Dear colleague,

A delay in the onset of tellurium doping leaves an undoped gap of thickness $s$ in your tunnel junction. If the fully depleted junction without the gap has width $W_0$, the gap widens it to $\sqrt{W_0^2+s^2}$ and multiplies the peak field by $\sqrt{1+(s/W_0)^2}-s/W_0$, at fixed junction potential. Below I derive both statements, then work out what they imply for the tunnelling path, for the doping and for the delay you can tolerate.

\paragraph{Premises.}
The junction is planar, and $x$ runs in the growth direction, from the carbon-doped AlGaAs to the tellurium-doped GaAs. The carbon supply ends abruptly at $x=0$. Tellurium then starts to incorporate after a delay $\tau$, at once with its full concentration. At a constant growth rate $g$ the gap is
\begin{equation}
s=g\tau .
\label{eq:delay}
\end{equation}
I take the ionised acceptor density $N_A$ and the ionised donor density $N_D$ as uniform in their layers. Mobile carriers are absent from the gap and from the depleted parts of the doped layers, which have thicknesses $x_p$ and $x_n$. Outside these regions the material is neutral and free of field. Both doped layers are thick enough to contain their depleted parts. One absolute permittivity $\varepsilon$ serves for both materials, and the heterointerface carries neither sheet charge nor a dipole layer. With $q>0$ the elementary charge, the charge density is
\begin{equation}
\rho(x)=
\begin{cases}
-qN_A, & -x_p<x<0,\\
0, & 0<x<s,\\
+qN_D, & s<x<s+x_n .
\end{cases}
\label{eq:charge}
\end{equation}

\paragraph{What stays fixed.}
Let $\phi$ be the electrostatic potential and $V_j$ its rise from the neutral p side to the neutral n side. In each neutral region the electrochemical potential of the electrons is $\zeta-q\phi$, where $\zeta$ depends on the local material, doping and temperature. A forward bias $V$ raises this quantity on the n side by $qV$ relative to the p side. Hence
\begin{equation}
V_j=\phi_n-\phi_p=\frac{\zeta_n-\zeta_p}{q}-V .
\label{eq:vj}
\end{equation}
The gap thickness does not appear. Two junctions with the same neutral layers, temperature and bias therefore have the same $V_j$, whatever their gaps. The band offset between AlGaAs and GaAs is contained in $\zeta_n-\zeta_p$, so it needs no separate term in the electrostatics.

\paragraph{The field.}
The electric field points from the donors to the acceptors, towards negative $x$. I use its magnitude, $F=d\phi/dx\ge 0$. Poisson's equation becomes
\begin{equation}
\frac{dF}{dx}=-\frac{\rho}{\varepsilon}.
\end{equation}
With one permittivity and no interface charge, $F$ is continuous everywhere. Integration from the neutral p side, where $F=0$, gives a linear rise through the depleted acceptors and a constant value across the gap. Integration backwards from the neutral n side gives the remaining piece:
\begin{equation}
F(x)=
\begin{cases}
qN_A(x+x_p)/\varepsilon, & -x_p\le x\le 0,\\
F_m, & 0\le x\le s,\\
qN_D(s+x_n-x)/\varepsilon, & s\le x\le s+x_n .
\end{cases}
\label{eq:field}
\end{equation}
Continuity at the two edges of the gap requires
\begin{equation}
F_m=\frac{qN_Ax_p}{\varepsilon}=\frac{qN_Dx_n}{\varepsilon}.
\label{eq:neutral}
\end{equation}
This is also the condition that the depleted charges cancel. The field profile is a trapezium, and $F_m$ is its peak.

It helps to introduce the depleted thickness that carries charge, $u=x_p+x_n$, and the reduced doping
\begin{equation}
N=\frac{N_AN_D}{N_A+N_D}.
\end{equation}
Equation \eqref{eq:neutral} then gives
\begin{equation}
x_p=\frac{N_D}{N_A+N_D}\,u,\qquad
x_n=\frac{N_A}{N_A+N_D}\,u,\qquad
F_m=\frac{qN}{\varepsilon}\,u .
\label{eq:shares}
\end{equation}

\paragraph{The width.}
The potential rise is the area under $F(x)$, made up of two triangles and a rectangle:
\begin{equation}
V_j=F_m\left(\frac{x_p}{2}+s+\frac{x_n}{2}\right)
=\frac{qN}{2\varepsilon}\left(u^2+2us\right).
\label{eq:area}
\end{equation}
For $s=0$ the whole depletion width is $u=W_0$, so
\begin{equation}
W_0=\sqrt{\frac{2\varepsilon V_j}{qN}},\qquad
F_0=\frac{qN}{\varepsilon}W_0=\frac{2V_j}{W_0},
\label{eq:zero}
\end{equation}
where $F_0$ is the peak field without a gap. At the same $V_j$ and doping, \eqref{eq:area} becomes
\begin{equation}
u^2+2us=W_0^2,
\qquad\text{or}\qquad
(u+s)^2=W_0^2+s^2 .
\end{equation}
The total width of the depletion region is $W=u+s$. Since it is positive,
\begin{equation}
W=\sqrt{W_0^2+s^2}.
\label{eq:width}
\end{equation}
Although the total width grows, the charged thickness $u=W-s$ shrinks. It is this shrinkage that lowers the field.

\paragraph{The field penalty.}
According to \eqref{eq:shares}, the peak field is proportional to $u$ at fixed doping. Dividing by the value without a gap gives
\begin{equation}
r\equiv\frac{F_m}{F_0}=\frac{W-s}{W_0}
=\sqrt{1+\sigma^2}-\sigma,
\qquad \sigma=\frac{s}{W_0}.
\label{eq:factor}
\end{equation}
This is the factor that multiplies the field; the fractional loss is $1-r$. Multiplying and dividing by $\sqrt{1+\sigma^2}+\sigma$ gives the equivalent form
\begin{equation}
r=\frac{1}{\sqrt{1+\sigma^2}+\sigma},
\end{equation}
whose denominator increases with $\sigma$. Every increase in the gap therefore lowers the peak field. For $\sigma>0$, the inequalities $1<\sqrt{1+\sigma^2}<1+\sigma^2/2$ give
\begin{equation}
\sigma-\frac{\sigma^2}{2}<1-r<\sigma .
\end{equation}
The loss thus starts linearly, with slope $1/W_0$ in the gap thickness.

\paragraph{The tunnelling path.}
The peak field is a local quantity, whereas a tunnelling electron crosses a finite distance. Let $qU$ be the energy of the GaAs conduction edge above the AlGaAs valence edge when the bands are flat. An electron that leaves the valence edge at $x_1$ in AlGaAs and reaches the conduction edge at $x_2$ in GaAs at the same energy needs
\begin{equation}
\phi(x_2)-\phi(x_1)=U .
\end{equation}
I assume $F_ms<U<V_j$, so that the gap alone cannot supply this rise but the whole junction can.

The shortest path is an interval $I$ on which $F\ge f$, with the level $f>0$ chosen so that the area under $F$ on $I$ equals $U$. To prove this, let $J$ be any other interval with the same area. Write $|I|$ and $|J|$ for the lengths, and $J\setminus I$ for the part of $J$ outside $I$. Since $F<f$ outside $I$ and $F\ge f$ inside it,
\begin{equation}
0=\int_{J\setminus I}F\,dx-\int_{I\setminus J}F\,dx
\le f\left(|J|-|I|\right),
\end{equation}
and hence $|J|\ge|I|$.

What remains outside $I$ is two triangles of height $f$. By \eqref{eq:field} their bases are $\varepsilon f/(qN_A)$ and $\varepsilon f/(qN_D)$, which add up to $b=\varepsilon f/(qN)$. Their combined area is
\begin{equation}
V_j-U=\frac{fb}{2}=\frac{qN}{2\varepsilon}\,b^2,
\qquad\text{so}\qquad
b=W_0\sqrt{1-\frac{U}{V_j}} .
\end{equation}
The condition $U>F_ms$ ensures $f<F_m$, so $I$ contains the whole gap and has one end in each doped layer. The shortest path is therefore
\begin{equation}
d=W-b=\sqrt{W_0^2+s^2}-W_0\sqrt{1-\frac{U}{V_j}} .
\label{eq:path}
\end{equation}
Let $d_0$ be its value at $s=0$. For the same $U$ and $V_j$,
\begin{equation}
d-d_0=W-W_0=\frac{s^2}{W+W_0}<\frac{s^2}{2W_0}.
\label{eq:longer}
\end{equation}
The peak field falls to first order in the gap, but the shortest path lengthens to second order. The percentage loss of peak field should therefore not be read as a percentage increase in tunnelling distance.

\paragraph{Buying the field back with doping.}
Suppose that you raise $N_A$ and $N_D$ by a common factor $m$ while the bias is adjusted to keep $V_j$ fixed. To recover $F_0$ with the gap present, \eqref{eq:area} requires
\begin{equation}
V_j=F_0\left(\frac{u}{2}+s\right),
\qquad\text{so}\qquad
u=W_0-2s .
\end{equation}
The same field must now come from the thinner charged region, $F_0=qmNu/\varepsilon$. Comparison with \eqref{eq:zero} gives
\begin{equation}
m=\frac{W_0}{W_0-2s}=\frac{1}{1-2\sigma},
\qquad s<\frac{W_0}{2}.
\label{eq:boost}
\end{equation}
For $s\ge W_0/2$ there is no solution. The reason is visible in \eqref{eq:area}: since $u>0$, the peak field stays below $V_j/s$ at any doping, and a gap of at least $W_0/2$ puts this ceiling at or below $F_0$.

\paragraph{The tolerable delay.}
If you specify the smallest acceptable field factor $r$, rearrange \eqref{eq:factor} as $r+\sigma=\sqrt{1+\sigma^2}$ and square it. The terms in $\sigma^2$ cancel, leaving
\begin{equation}
s=\frac{W_0}{2}\left(\frac{1}{r}-r\right),
\qquad
\tau=\frac{W_0}{2g}\left(\frac{1}{r}-r\right).
\label{eq:tolerance}
\end{equation}

\paragraph{One junction in numbers.}
For both layers I use the static dielectric constant of GaAs, 12.87 at 300 K (compiled value, Rakita 2019). The other inputs are assumed model parameters:
\begin{itemize}
\item ionised carbon density $N_A$: 10²⁰ cm$^{-3}$;
\item ionised tellurium density $N_D$: 2 × 10¹⁹ cm$^{-3}$;
\item junction potential $V_j$: 1.6 V;
\item potential rise for tunnelling $U$: 1.5 V;
\item growth rate $g$: 0.5 nm/s;
\item tellurium delay $\tau$: 6 s.
\end{itemize}

Equation \eqref{eq:delay} gives a gap of 3 nm. Without it, the depletion width is 11.7 nm and the peak field is 0.274 V/nm. With it, the width becomes 12.1 nm, of which 1.51 nm lies in the carbon-doped layer and 7.55 nm in the tellurium-doped layer. The field factor is 0.776, so the peak field drops to 0.212 V/nm, a loss of 22.4 per cent.

The gap supplies 0.637 V of the potential rise, less than $U$, so \eqref{eq:path} applies. The shortest tunnelling path grows from 8.76 nm to 9.14 nm, or by 4.32 per cent. Restoring the original peak field at the same junction potential would require both dopings to be multiplied by 2.06.

The loss of peak field is compared with the lengthening of the shortest tunnelling path in the plot, as the gap varies at the dopings listed above, with $V_j$ fixed at 1.6 V and $U$ at 1.5 V. The field loss climbs steeply from the start, whereas the path hardly lengthens at first and remains the less affected of the two throughout the range shown.

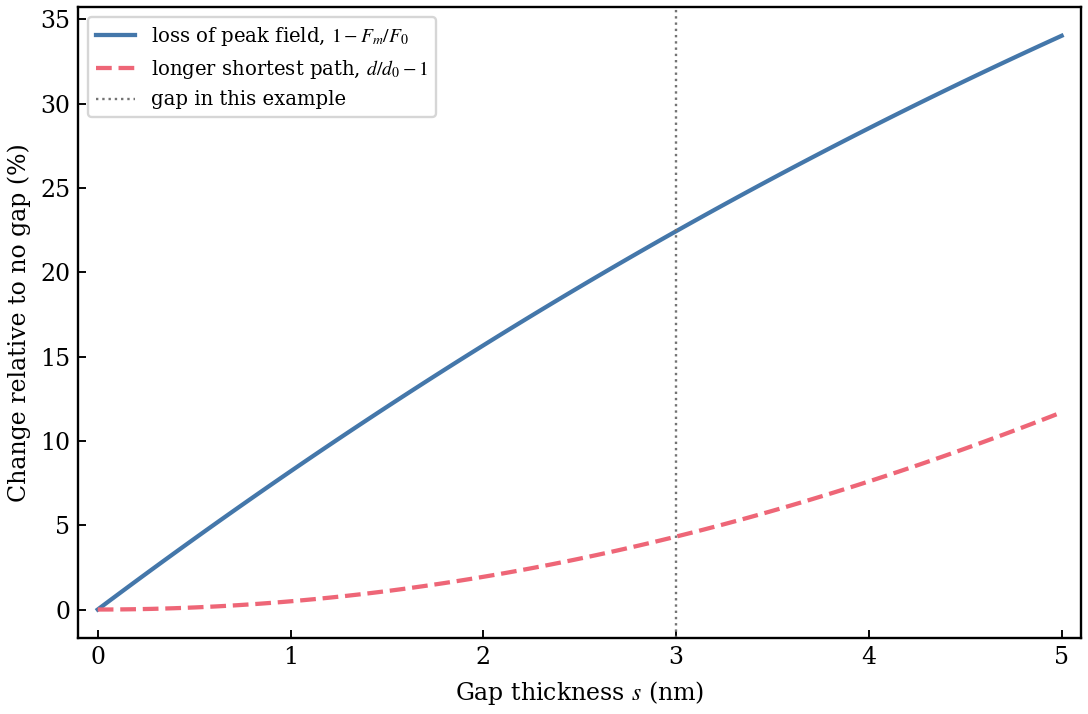

If you can accept a field loss of 10 per cent, \eqref{eq:tolerance} allows a gap of 1.23 nm. At the assumed growth rate, tellurium must then reach its full concentration within 2.47 s of the end of the carbon doping.